Dear colleague,

The temperature difference you need across your boron nitride preform follows from a short criterion, and that criterion assumes weak depletion of BCl₃ along the pore. Here is where the assumption enters, what replaces it at the next order, and what the change amounts to in kelvin.

**The model.** Take one straight cylindrical pore of radius $a$ and length $L$. Its mouth, at $x=0$, lies in the cooled face, and its closed end, at $x=L$, is hotter by $\Delta T$. The temperature rises linearly between them, and $T$ denotes its mean, reached at mid-depth. The reaction is

$$\mathrm{BCl_3+NH_3\rightarrow BN+3\,HCl}.$$

I assume that both reactants are dilute in a carrier gas at uniform pressure, that NH₃ is in such excess that its mole fraction is uniform, and that the wall consumes BCl₃ at a molar flux $Ky$, first order in the BCl₃ mole fraction $y$. The local growth rate is then proportional to $Ky$. The pore still has its initial, uniform radius.

Let $E$ be the activation energy of $K$, and define

$$\theta=\frac{E\,\Delta T}{RT^2},\qquad \phi^2=\frac{2kL^2}{aD},\qquad k=\frac{K}{C},$$

with the total gas concentration $C$, the diffusivity $D$ and $K$ all taken at $T$. "Large activation energy" means $RT/E\to0$ at fixed $\theta$. Then $\Delta T/T=\theta RT/E$ tends to zero, so $CD$ becomes uniform, thermal diffusion drops out, and $K$ varies as $e^{\theta(s-1/2)}$ with $s=x/L$. I keep this limit throughout. With $u=y/y(0)$, the balance of diffusion and wall reaction is

$$u''=\phi^2e^{\theta(s-1/2)}u,\qquad u(0)=1,\quad u'(1)=0.$$

The ratio of the growth rate at the closed end to that at the mouth is $G=e^{\theta}u(1)$.

**Where weak depletion enters.** If $\phi^2$ is small, $u$ stays close to 1. At the threshold $G=1$, $\theta$ is then of the same order as $\phi^2$. To first order we may therefore replace both $u$ and the exponential on the right-hand side by 1. This gives $u=1-\phi^2(s-s^2/2)$, hence $u(1)=1-\phi^2/2$ and $\ln G=\theta-\phi^2/2$. The hot end grows faster than the mouth if

$$\frac{E\,\Delta T}{RT^2}>\frac{\phi^2}{2}.$$

The replacement neglects two things. At equal temperature the depleted gas reacts more slowly than the gas at the mouth, and at equal mole fraction the hotter wall deep in the pore consumes more BCl₃ than the wall near the mouth.

**The first correction.** Keep both effects to second order, counting $\theta$ as of order $\phi^2$. The second-order part $h$ of $u$ obeys

$$h''=\phi^2\theta\left(s-\tfrac12\right)+\phi^4\left(\tfrac{s^2}{2}-s\right),\qquad h(0)=0,\quad h'(1)=0.$$

Integration by parts gives $h(1)=-\int_0^1 s\,h''\,ds$, so that

$$u(1)=1-\frac{\phi^2}{2}-\frac{\phi^2\theta}{12}+\frac{5\phi^4}{24}.$$

Taking the logarithm to the same order subtracts $\phi^4/8$ from the last term:

$$\ln G=\theta-\frac{\phi^2}{2}-\frac{\phi^2\theta}{12}+\frac{\phi^4}{12}.$$

Set this to zero and insert $\theta=\phi^2/2$ in the small product $\phi^2\theta$. The threshold becomes

$$\theta_*=\frac{\phi^2}{2}-\frac{\phi^4}{12}+\frac{\phi^4}{24}=\frac{\phi^2}{2}-\frac{\phi^4}{24}.$$

The slower reaction of the depleted gas and the second-order term of the logarithm together lower the threshold by $\phi^4/12$. The extra consumption at depth gives half of that back. The net change is a fraction $-\phi^2/12$ of the first-order threshold.

The sign depends on $\phi$ being evaluated at the mean temperature. If you determine the Thiele modulus at the cooled face instead, call it $\phi_0$, then $\phi^2=\phi_0^2e^{\theta/2}$, and the same threshold reads

$$\theta_*=\frac{\phi_0^2}{2}+\frac{\phi_0^4}{12}.$$

The first-order formula then asks for too little heating at this order, where with the mean-temperature modulus it asks for too much.

**Your preform.** Consider a model pore with $a=$ 100 µm and $L=$ 5 mm at a mean temperature of 1200 K. I assume $D=$ 10 cm²/s, $k=$ 0.15 cm/s and $E=$ 150 kJ/mol, so the results are the model's and not measured properties of the deposition. They give $\phi^2=$ 0.750, and one unit of $\theta$ corresponds to $RT^2/E=$ 79.8 K.

To check the expansion, the balance can also be solved without expanding in $\phi^2$. The variable $z=(2\phi/\theta)e^{\theta(s-1/2)/2}$ turns it into the modified Bessel equation of order zero. With $z_0$ and $z_1$ the values of $z$ at the mouth and the closed end,

$$u(1)=\frac{1}{z_1\left[I_0(z_0)K_1(z_1)+K_0(z_0)I_1(z_1)\right]},$$

where $I_n$ and $K_n$ are modified Bessel functions. The root of $e^\theta u(1)=1$ is the threshold in the last row.

| Treatment of depletion | $\theta_*$ | $\Delta T$ needed (K) |
|---|---:|---:|
| First order | 0.375 | 29.9 |
| Second order | 0.352 | 28.1 |
| No expansion in $\phi^2$ | 0.354 | 28.3 |

The correction lowers the required difference by 1.87 K, or 6.25 percent.  The corrected threshold corresponds to a mean gradient of 5.61 K/mm. At the unexpanded threshold, the BCl₃ mole fraction at the closed end is 0.702 of its value at the mouth, since $G=1$ requires $u(1)=e^{-\theta}$.

The first-order formula overestimates the required heating more and more as the pore gets longer, while the second-order threshold stays much closer to the unexpanded one. The curves show the $\Delta T$ at which both ends grow equally fast, against the pore length $L$, with $a=$ 100 µm, $T=$ 1200 K, $D=$ 10 cm²/s, $k=$ 0.15 cm/s and $E=$ 150 kJ/mol held fixed. The vertical line marks the model pore of 5 mm.

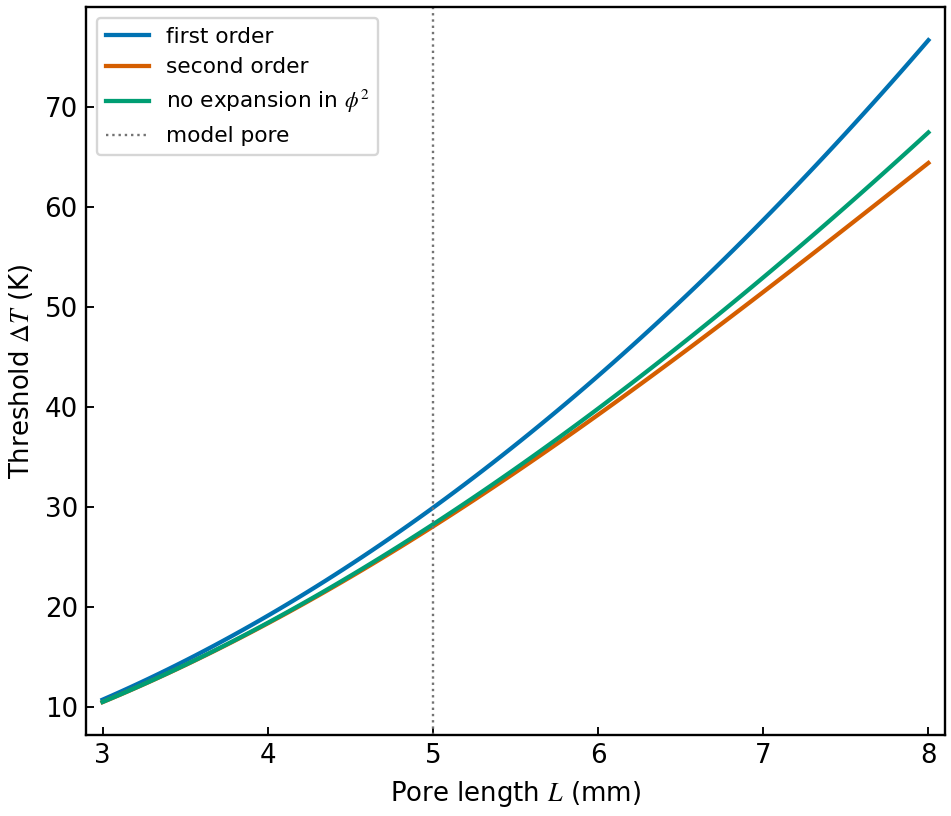

**What this threshold does and does not secure.** It compares the two ends of the pore. Between them, the first-order growth profile is

$$\ln\frac{\text{rate}(s)}{\text{rate}(0)}=\theta s-\phi^2\left(s-\frac{s^2}{2}\right),$$

with slope $\theta-\phi^2(1-s)$. At $\theta=\phi^2/2$ the slope vanishes at mid-depth, where growth is slower than at either end by a first-order fraction $\phi^2/8$, here 9.38 percent. For growth that quickens all the way from the mouth to the closed end, the first-order requirement is $\theta>\phi^2$, or $\Delta T>$ 59.9 K in this model. If you want the initial growth rate to rise along the whole depth of the pore, set the cooling of the face by this second condition: it doubles the first-order difference, whereas the depletion correction changes it by the fraction $-\phi^2/12$.